# Nonparabolic correction to the ballistic injection velocity

**Problem.** The injection velocity of a ballistic two-dimensional transistor is derived for a parabolic band.

(a) Show where this assumption enters.

(b) Derive the first correction, at fixed sheet density $n$, for the band

$$\frac{\hbar^2k^2}{2m}=E(1+\alpha E),\qquad \alpha\ge 0. \tag{1}$$

(c) Find its nondegenerate and degenerate limits.

(d) Evaluate it for a model of monolayer MoS₂ with $m$ = 0.5 $m_0$, where $m_0$ is the free-electron mass, $T$ = 300 K and $n$ = 10¹³ cm⁻². Assume spin and valley degeneracies $g_s$ = 2 and $g_v$ = 2, and an assumed nonparabolicity $\alpha$ = 0.5 eV⁻¹.

## (a) Where the band shape enters

All quantities refer to the top of the source barrier. The energy $E$ is measured from the band edge there, and $k$ from the centre of an isotropic valley; $g=g_sg_v$. In ballistic saturation, states moving towards the drain have the source occupation $f=1/(1+e^{E/k_BT-\eta})$, with $\eta=E_F/k_BT$, and states moving towards the source are empty.

Let $\theta$ be the angle between the wave vector and the channel, $v=\hbar^{-1}dE/dk$ the group velocity and $q$ the elementary charge. Over the half plane $|\theta|<\pi/2$, the angular integral is $\pi$ for the density and $\int\cos\theta\,d\theta=2$ for the current per width. Hence

$$n=\frac{g}{4\pi}\int_0^\infty k\frac{dk}{dE}\,f\,dE,\qquad \frac IW=\frac{qg}{2\pi^2\hbar}\int_0^\infty k\,f\,dE, \tag{2}$$

where $v\,dk=dE/\hbar$ was used in the current. The injection velocity is defined by $I/W=qnv_{\rm inj}$.

The band shape enters twice: through $k\,dk/dE$ in the density, and through $k(E)$ in the current. Define the normalised Fermi integrals

$$\mathcal F_j(\eta)=\frac1{\Gamma(j+1)}\int_0^\infty\frac{x^j\,dx}{1+e^{x-\eta}},\qquad j>-1.$$

They obey $\mathcal F_j'=\mathcal F_{j-1}$, with $\mathcal F_0=\ln(1+e^\eta)$ and $\mathcal F_{-1}\equiv\mathcal F_0'=1/(1+e^{-\eta})$. For $\alpha=0$, inserting $k=\sqrt{2mE}/\hbar$ into (2) gives $n=N\mathcal F_0(\eta_0)$ and $I/W=qNv_T\mathcal F_{1/2}(\eta_0)$, where the subscript on $\eta_0$ marks the parabolic band and

$$N=\frac{gmk_BT}{4\pi\hbar^2},\qquad v_T=\sqrt{\frac{2k_BT}{\pi m}}.$$

The parabolic injection velocity is therefore

$$v_0=v_T\frac{\mathcal F_{1/2}(\eta_0)}{\ln(1+e^{\eta_0})},\qquad \eta_0=\ln\left(e^{n/N}-1\right). \tag{3}$$

## (b) First correction

Put $a=\alpha k_BT$. Band (1) has $k\,dk/dE=(m/\hbar^2)(1+2\alpha E)$, so (2) becomes

$$n=N\left[\mathcal F_0(\eta)+2a\mathcal F_1(\eta)\right],\qquad \frac IW=qNv_T\,\frac2{\sqrt\pi}\int_0^\infty\frac{\sqrt{x(1+ax)}}{1+e^{x-\eta}}\,dx. \tag{4}$$

Take $a\max(1,\eta_0)\ll1$, so that $\alpha E\ll1$ over the occupied states. With $\sqrt{1+ax}\simeq1+ax/2$ and $\Gamma(5/2)=\tfrac32\Gamma(3/2)$,

$$\frac IW\simeq qNv_T\left[\mathcal F_{1/2}(\eta)+\tfrac34a\,\mathcal F_{3/2}(\eta)\right].$$

The density of states has increased, so the Fermi level must fall to keep $n$ fixed. Setting $\eta=\eta_0+\delta\eta$ in the density of (4) gives, to first order,

$$\delta\eta=-2a\,\frac{\mathcal F_1}{\mathcal F_{-1}}.$$

This shift changes $\mathcal F_{1/2}$ by $\mathcal F_{-1/2}\,\delta\eta$. At fixed $n$, current and injection velocity change by the same fraction:

$$\boxed{v_{\rm inj}\simeq v_0\,(1-C\,\alpha k_BT),\qquad C=\frac{2\mathcal F_1\mathcal F_{-1/2}}{\mathcal F_{-1}\mathcal F_{1/2}}-\frac{3\mathcal F_{3/2}}{4\mathcal F_{1/2}}} \tag{5}$$

All Fermi integrals in (5) are taken at $\eta_0$. The first term of $C$ is the loss of current from the lower Fermi level. The second is the gain from the larger $k$ at each energy.

## (c) Limits

For $\eta_0\to-\infty$, every $\mathcal F_j\to e^{\eta_0}$. Then $v_0\to v_T$ and $C\to2-\tfrac34=\tfrac54$:

$$v_{\rm inj}\simeq v_T\left(1-\tfrac54\alpha k_BT\right).$$

For $\eta_0\gg1$, $\mathcal F_j\to\eta_0^{j+1}/\Gamma(j+2)$, so $C\to\left(\tfrac32-\tfrac3{10}\right)\eta_0=\tfrac65\eta_0$. The occupied states fill a half disc of radius $k_F=\sqrt{8\pi n/g}$. With the parabolic values $v_F=\hbar k_F/m$ and $E_{F0}=\hbar^2k_F^2/2m=k_BT\,n/N$,

$$v_{\rm inj}\simeq\frac4{3\pi}v_F\left(1-\tfrac65\alpha E_{F0}\right).$$

As a check, band (1) gives $v\simeq(\hbar k/m)(1-2\alpha E)$. The mean of $E$ over the half disc, with the flux weight $k^2dk$, is $\tfrac35E_{F0}$ at leading order. The product $2\times\tfrac35$ reproduces the coefficient $\tfrac65$.

## (d) Size in the model

The data give $N$ = 5.40 × 10¹² cm⁻², $n/N$ = 1.85, $\eta_0$ = 1.68, $v_T$ = 7.61 × 10⁶ cm/s and $a$ = 0.0129. The Fermi integrals at $\eta_0$ are:

| $\mathcal F_{-1}$ | $\mathcal F_{-1/2}$ | $\mathcal F_{1/2}$ | $\mathcal F_1$ | $\mathcal F_{3/2}$ |
|---|---|---|---|---|
| 0.843 | 1.33 | 2.38 | 2.88 | 3.34 |

To first order the Fermi level falls by 2.28 meV. This lowers the current by 4.93 %, while the larger $k$ raises it by 1.36 %. The net coefficient is $C$ = 2.76, a reduction of 3.57 %.

The nondegenerate and degenerate formulas would give reductions of 1.62 % and 2.87 %. Both are too small at this density, so (5) is used with the full Fermi integrals.

The first-order reduction $C\alpha k_BT$ levels off at the nondegenerate value at low density and approaches the degenerate line, proportional to $n$, at high density, staying above both. The figure shows all three against $n$ for $m$ = 0.5 $m_0$, $g$ = 4, $T$ = 300 K and $\alpha$ = 0.5 eV⁻¹. The two limits cross at $n=\tfrac{25}{24}N$ = 5.6 × 10¹² cm⁻², so the marked density of the model lies in the crossover between them.

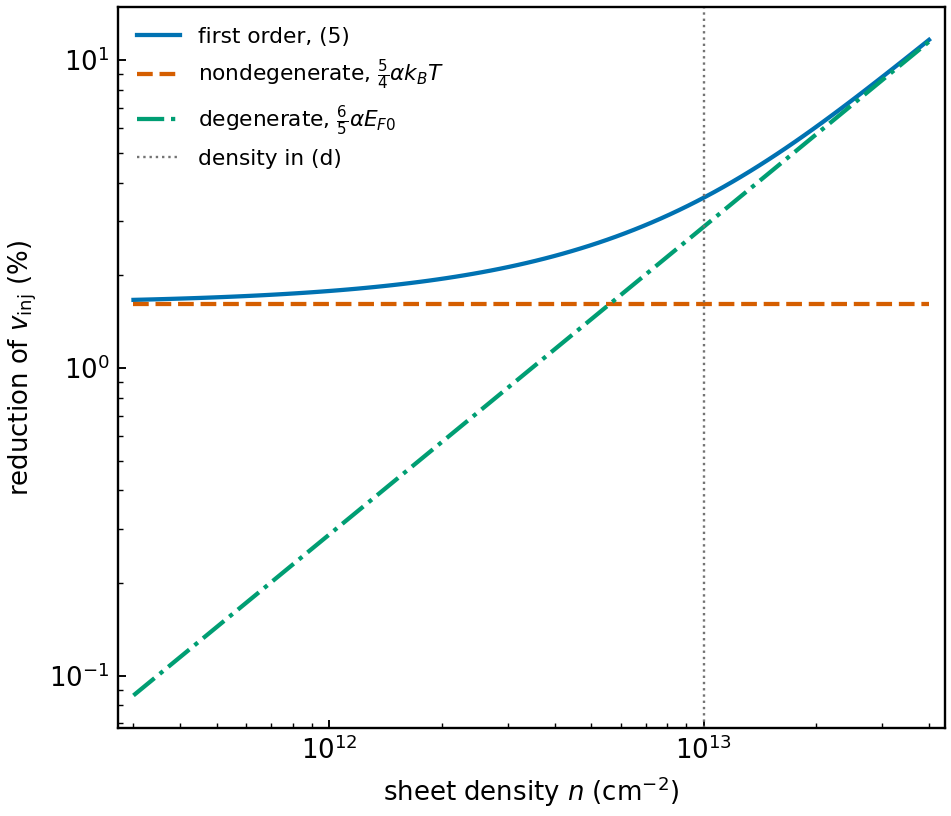

To measure the higher orders, solve the density equation in (4) numerically, which gives $\eta$ = 1.60, and integrate the current without expansion:

| Treatment | $v_{\rm inj}$ (cm/s) | $I/W$ (A/m) | Reduction (%) |
|---|---|---|---|
| Parabolic, (3) | 9.77 × 10⁶ | 1566 | 0 |
| First order, (5) | 9.42 × 10⁶ | 1510 | 3.57 |
| Unexpanded, (4) | 9.44 × 10⁶ | 1513 | 3.37 |

The higher orders together amount to less than a tenth of the first correction.

**Result.** At this mass, degeneracy, temperature and density, the first-order fractional reduction of $v_{\rm inj}$ is $\alpha$ times 71.5 meV. For the assumed $\alpha$, the model's injection velocity and saturation current lie 3.6 % below their parabolic values to first order.